\section{Meissner's charge ring and the piezoelectric constants of quartz-type crystals}

Six point charges, $+q$ and $-q$ in alternation, sit at the corners of a regular hexagon with side $b$. The problems below find which deformations give this ring a dipole moment, turn the dipole into piezoelectric constants, and evaluate these for a model of $\alpha$-quartz-type GeO$_2$.

\subsection*{Conventions}

The origin is the ring centre and $z$ is normal to the ring. The $x$ axis runs through two opposite corners, with $+q$ at $x=b$ and $-q$ at $x=-b$. The positive charges are at
\begin{equation}
\mathbf r_1=b\,(1,0),\qquad
\mathbf r_2=b\left(-\tfrac12,\tfrac{\sqrt3}{2}\right),\qquad
\mathbf r_3=b\left(-\tfrac12,-\tfrac{\sqrt3}{2}\right),
\end{equation}
and the negative charges are at $-\mathbf r_1,-\mathbf r_2,-\mathbf r_3$. A rotation by $120^\circ$ about $z$ maps the ring onto itself, charges included. So does a rotation by $180^\circ$ about $x$. This twofold axis is polar, because its two ends carry opposite charges.

The dipole moment is $\mathbf p=\sum_i q_i\mathbf r_i$. It does not depend on the origin, because the ring is neutral. The charges keep their values during deformation. The model crystal consists of separate, parallel rings of equal orientation, one in each volume $V$, so that $\mathbf P=\mathbf p/V$.

Strain is the symmetric tensor $S_{ij}$, with $S_1=S_{xx}$, $S_2=S_{yy}$ and $S_6=2S_{xy}$. Stress has $T_1=T_{xx}$, $T_2=T_{yy}$ and $T_6=T_{xy}$, without the factor 2. Tension and extension count as positive. The constants are defined at zero macroscopic electric field by
\begin{equation}
P_i=\sum_j e_{ij}S_j,\qquad P_i=\sum_j d_{ij}T_j .
\end{equation}
Only the in-plane components of $\mathbf P$ are followed here.

\subsection*{Problem 1: affine strain}

Every charge of the ring moves from $\mathbf r$ to $F\mathbf r$, where $F$ is one and the same matrix for all six charges. Find the dipole moment.

\paragraph{Solution.}
The matrix can be taken out of the sum:
\begin{equation}
\mathbf p=\sum_i q_iF\mathbf r_i=F\sum_i q_i\mathbf r_i .
\end{equation}
The three positive positions add to zero, and so do the three negative ones. The undeformed ring therefore has no dipole moment, and
\begin{equation}
\mathbf p=F\,\mathbf 0=\mathbf 0 .
\end{equation}
This holds for stretching, shear and rotation of any size. A dipole requires that the charges depart from a common affine map.

\subsection*{Problem 2: a squeeze that preserves the bonds}

The two corners on the $x$ axis move to $(\pm X,0)$, with $X=b+\Delta X$ and $|\Delta X|<b/2$. The other four corners stay at the vertices $(\pm u,\pm v)$ of a rectangle. All six sides keep the length $b$. Find $\mathbf p$.

\paragraph{Solution.}
The top and bottom sides are parallel to $x$ and have length $2u$. Their fixed length gives $u=b/2$. The four slanted sides then require
\begin{equation}
\left(\tfrac b2+\Delta X\right)^2+v^2=b^2 ,
\end{equation}
which fixes $v$.

The positive charges are at $(X,0)$ and $(-u,\pm v)$, and the negative ones at $(-X,0)$ and $(u,\pm v)$. The $y$ components cancel in pairs. Along $x$,
\begin{equation}
p_x=q\,(X-2u)-q\,(-X+2u)=2q\,(X-2u).
\end{equation}
With $2u=b$ this becomes
\begin{equation}
p_x=2q\,\Delta X .
\end{equation}
No expansion in $\Delta X$ was made. A squeeze has $\Delta X<0$, so the dipole points towards $-x$, away from the positive apex.

\subsection*{Problem 3: strain and internal shift}

Split the squeeze of Problem 2, to first order in $\Delta X$, into a strain shared by all charges and a shift of the positive triangle against the negative one.

\paragraph{Solution.}
Differentiating the side condition at $\Delta X=0$, where $v=\sqrt3\,b/2$, gives
\begin{equation}
\Delta v=-\frac{\Delta X}{\sqrt3}.
\end{equation}
The positive triangle has height $X+b/2$ along $x$ and half-base $v$ along $y$. Their relative changes are
\begin{equation}
S_1=\frac{\Delta X}{3b/2}=\frac{2\Delta X}{3b},\qquad
S_2=\frac{\Delta v}{\sqrt3\,b/2}=-\frac{2\Delta X}{3b}.
\end{equation}
The negative triangle is the point reflection of the positive one, so it has the same strain. This common strain is taken as the strain of the crystal. It obeys $S_1+S_2=0$.

The centroid of the positive triangle moves by $(X-2u)/3=\Delta X/3$ along $x$, and that of the negative triangle by $-\Delta X/3$. The relative shift is
\begin{equation}
w_x=\frac{2\Delta X}{3}=b\,S_1 .
\end{equation}
By Problem 1 the common strain contributes no dipole. The shift separates a charge $3q$ from a charge $-3q$, so $p_x=3q\,w_x=2q\,\Delta X$, in agreement with Problem 2.

\subsection*{Problem 4: bond-preserving strain in any in-plane direction}

Both triangles undergo the strain $S$, and the positive triangle shifts by $\mathbf w$ relative to the negative one. Which strains can preserve all sides to first order, and what dipole do they produce?

\paragraph{Solution.}
The vectors from a negative charge to a neighbouring positive one take three values, each of which occurs twice in the ring:
\begin{equation}
\boldsymbol\delta_1=b\,(-1,0),\qquad
\boldsymbol\delta_{2,3}=b\left(\tfrac12,\pm\tfrac{\sqrt3}{2}\right).
\end{equation}
The deformation changes $\boldsymbol\delta_k$ by $S\boldsymbol\delta_k+\mathbf w$. Its length is preserved to first order if
\begin{equation}
\boldsymbol\delta_k\cdot(S\boldsymbol\delta_k+\mathbf w)=0,\qquad k=1,2,3 .
\end{equation}
Add the three conditions. Since $\sum_k\boldsymbol\delta_k=0$, the shift drops out and
\begin{equation}
\sum_k\boldsymbol\delta_k\cdot S\boldsymbol\delta_k=\tfrac32\,b^2(S_1+S_2)=0 .
\end{equation}
The sides can be preserved only if $S_1+S_2=0$, that is, if the area of the ring is unchanged to first order.

For such a strain the condition with $k=1$ gives $b^2S_1-b\,w_x=0$. The difference of the conditions with $k=2$ and $k=3$ gives $\sqrt3\,b^2S_{xy}+\sqrt3\,b\,w_y=0$. Hence
\begin{equation}
w_x=b\,S_1,\qquad w_y=-b\,S_{xy},
\end{equation}
and these values satisfy all three conditions. With $\mathbf p=3q\,\mathbf w$, $S_1=(S_1-S_2)/2$ and $S_{xy}=S_6/2$, the polarisation is
\begin{equation}
P_x=\frac{3qb}{2V}\,(S_1-S_2),\qquad
P_y=-\frac{3qb}{2V}\,S_6 .
\end{equation}
The minus sign in $P_y$ comes from the geometry of the sides. The next problem obtains it from symmetry.

\subsection*{Problem 5: what threefold symmetry demands of $e$}

A crystal has a threefold axis along $z$ and a twofold axis along $x$. Relate $e_{11}$, $e_{12}$ and $e_{26}$ without using the ring. Then find their values for the ring.

\paragraph{Solution.}
By Neumann's principle, a symmetry operation of the crystal applied to the strain applies the same operation to the polarisation. The twofold rotation keeps $S_1$, $S_2$ and $P_x$ and reverses $S_6$ and $P_y$. For in-plane strain this leaves
\begin{equation}
P_x=e_{11}S_1+e_{12}S_2,\qquad P_y=e_{26}S_6 .
\end{equation}

First take $S_1=S_2$ and $S_6=0$. A rotation by $120^\circ$ does not change this strain, so it must not change the in-plane polarisation either. The one in-plane vector with this property is zero, and therefore
\begin{equation}
e_{12}=-e_{11}.
\end{equation}

Next take a unit strain along $x$, which gives $\mathbf P=(e_{11},0)$. Turned by $120^\circ$, it is a unit strain along $\mathbf n=(-\tfrac12,\tfrac{\sqrt3}{2})$, with $S_{ij}=n_in_j$:
\begin{equation}
S_1=\tfrac14,\qquad S_2=\tfrac34,\qquad S_6=2n_xn_y=-\tfrac{\sqrt3}{2}.
\end{equation}
The polarisation must turn as well, so its $y$ component is $\tfrac{\sqrt3}{2}e_{11}$. Setting this equal to $e_{26}S_6$ gives
\begin{equation}
e_{26}=-e_{11}.
\end{equation}
The $x$ component, $\tfrac14e_{11}+\tfrac34e_{12}=-\tfrac12e_{11}$, agrees with the turned vector.

The ring has both axes. Comparison with Problem 4 gives
\begin{equation}
e_{11}=\frac{3qb}{2V}.
\end{equation}
The value found for $S_1+S_2=0$ now serves for every small in-plane strain, because the part with $S_1=S_2$ adds no in-plane polarisation. Exchanging the positive and negative charges at fixed axes reverses the sign of $e_{11}$.

\subsection*{Problem 6: from $e$ to $d$}

Find $d_{12}$ and $d_{26}$ from symmetry. Then express $d_{11}$ by $e_{11}$ and the stiffnesses $C_{ij}$ at zero field, for a crystal with $C_{14}=0$.

\paragraph{Solution.}
Stress turns under rotation in the same way as strain, so the first argument of Problem 5 gives $d_{12}=-d_{11}$. In the second argument, a unit stress along $\mathbf n$ has
\begin{equation}
T_6=n_xn_y=-\tfrac{\sqrt3}{4},
\end{equation}
half the value of the corresponding $S_6$. The condition $d_{26}T_6=\tfrac{\sqrt3}{2}d_{11}$ then yields
\begin{equation}
d_{12}=-d_{11},\qquad d_{26}=-2d_{11}.
\end{equation}
The factor 2 that separates $d_{26}$ from the pattern of $e_{26}$ is thus a consequence of the definitions $S_6=2S_{xy}$ and $T_6=T_{xy}$.

For the stiffnesses, the threefold axis gives $C_{22}=C_{11}$ and $C_{23}=C_{13}$. With $C_{14}=0$, in-plane stress causes no $S_4$ or $S_5$. Subtracting $T_2$ from $T_1$ removes the term with $S_3$:
\begin{equation}
T_1-T_2=(C_{11}-C_{12})(S_1-S_2).
\end{equation}
A strain $S_3$ is unchanged by the threefold rotation, so it gives no in-plane polarisation. Therefore $P_x=e_{11}(S_1-S_2)$ and
\begin{equation}
d_{11}=\frac{e_{11}}{C_{11}-C_{12}} .
\end{equation}

The shear component provides a check. The strain $S_1=1$, $S_2=-1$ needs the stress $T_1=-T_2=C_{11}-C_{12}$. After a turn by $120^\circ$ the shear parts are $S_6=-\sqrt3$ and $T_6=-\tfrac{\sqrt3}{2}(C_{11}-C_{12})$, so $C_{66}=(C_{11}-C_{12})/2$. Then $d_{26}=e_{26}/C_{66}=-2d_{11}$, as symmetry requires.

\subsection*{Problem 7: a model of $\alpha$-quartz-type GeO$_2$}

A crystal of the $\alpha$-quartz type has a threefold axis along $z$ and a twofold axis along $x$. In the model, each hexagonal cell contains one planar ring: three Ge ions with charge $+q$ and three oxygen pairs, each pair a single point charge $-q$. This gives the composition GeO$_2$. The parameters are assumed:

\begin{itemize}
\item cell edges $a=$ 5.0~\AA{} and $c=$ 5.6~\AA;
\item ring side $b=$ 1.5~\AA{} and charge $q=$ 0.6 elementary charges;
\item stiffnesses $C_{11}=$ 65~GPa, $C_{12}=$ 20~GPa and $C_{14}=0$.
\end{itemize}

The results belong to this model and are not measured properties of GeO$_2$.

(a) Find $e_{11}$ and $d_{11}$.
(b) The crystal is squeezed with $S_1=-s$ and $S_2=+s$, where $s=$ 0.0002. Find the apex shift and the polarisation.
(c) A plate with faces normal to $x$, each of area 1~cm$^2$, has short-circuited electrodes. A uniaxial pressure of 0.01~GPa acts along $x$. Find the charge that flows.
(d) Compare this load with the same pressure along $y$ and with a shear stress $T_6$ of the same magnitude.

\paragraph{Solution.}
(a) The cell volume is
\begin{equation}
V=\frac{\sqrt3}{2}\,a^2c ,
\end{equation}
which is 121~\AA$^3$. The formula $e_{11}=3qb/(2V)$ gives 0.178~C/m$^2$. Division by $C_{11}-C_{12}$ gives $d_{11}=$ 3.96 × 10⁻¹²~C/N. The remaining constants follow from symmetry:
\begin{equation}
e_{12}=e_{26}=-e_{11},\qquad d_{12}=-d_{11},\qquad d_{26}=-2d_{11}.
\end{equation}

(b) The strain satisfies $S_1+S_2=0$, so the sides of the ring are preserved to first order. Problem 3 gives
\begin{equation}
\Delta X=\tfrac32\,b\,S_1=-\tfrac32\,b\,s ,
\end{equation}
which is −4.50 × 10⁻⁴~\AA. The dipole $2q\,\Delta X$ divided by $V$ gives $P_x=$ −7.14 × 10⁻⁵~C/m$^2$. The constant $e_{11}$ leads to the same value through $P_x=e_{11}(S_1-S_2)=-2e_{11}s$.

(c) Pressure along $x$ means $T_1<0$, so $P_x=d_{11}T_1$ is negative. The electrodes are short-circuited, so the macroscopic field is zero and the free charge per area has the magnitude $|P_x|$. The charge that flows is
\begin{equation}
Q=d_{11}\,|T_1|\,A ,
\end{equation}
with $A$ the electrode area, and amounts to 3.96 × 10⁻⁹~C. The face at the $+x$ end carries negative bound charge, so its electrode receives the positive free charge.

(d) The three loads give the following polarisations, in C/m$^2$:

\begin{center}
\begin{tabular}{lll}
Load & $P_x$ & $P_y$ \\
\hline
pressure along $x$ & −3.96 × 10⁻⁵ & 0 \\
pressure along $y$ & 3.96 × 10⁻⁵ & 0 \\
shear, $T_6>0$ & 0 & −7.93 × 10⁻⁵ \\
\end{tabular}
\end{center}

Turning the pressure from $x$ to $y$ reverses the polarisation, because $d_{12}=-d_{11}$. The shear stress polarises the crystal along $y$ with twice the magnitude, because $d_{26}=-2d_{11}$. Equal pressures along $x$ and $y$ together cancel, since the resulting strain has the threefold symmetry of the ring and gives its two triangles no relative shift.

The plot below shows $P_x$ and $P_y$ for a uniaxial pressure of fixed magnitude, 0.01~GPa, applied in the plane of the ring at an angle $\theta$ to the $x$ axis. As the pressure turns from $x$ to $y$, $P_x$ passes through zero and reverses. Halfway between these axes the polarisation lies entirely along $y$, with the same magnitude as for pressure along $x$.

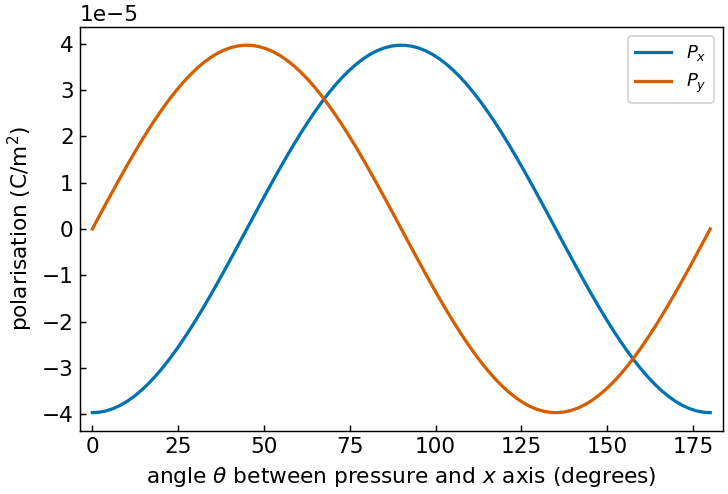

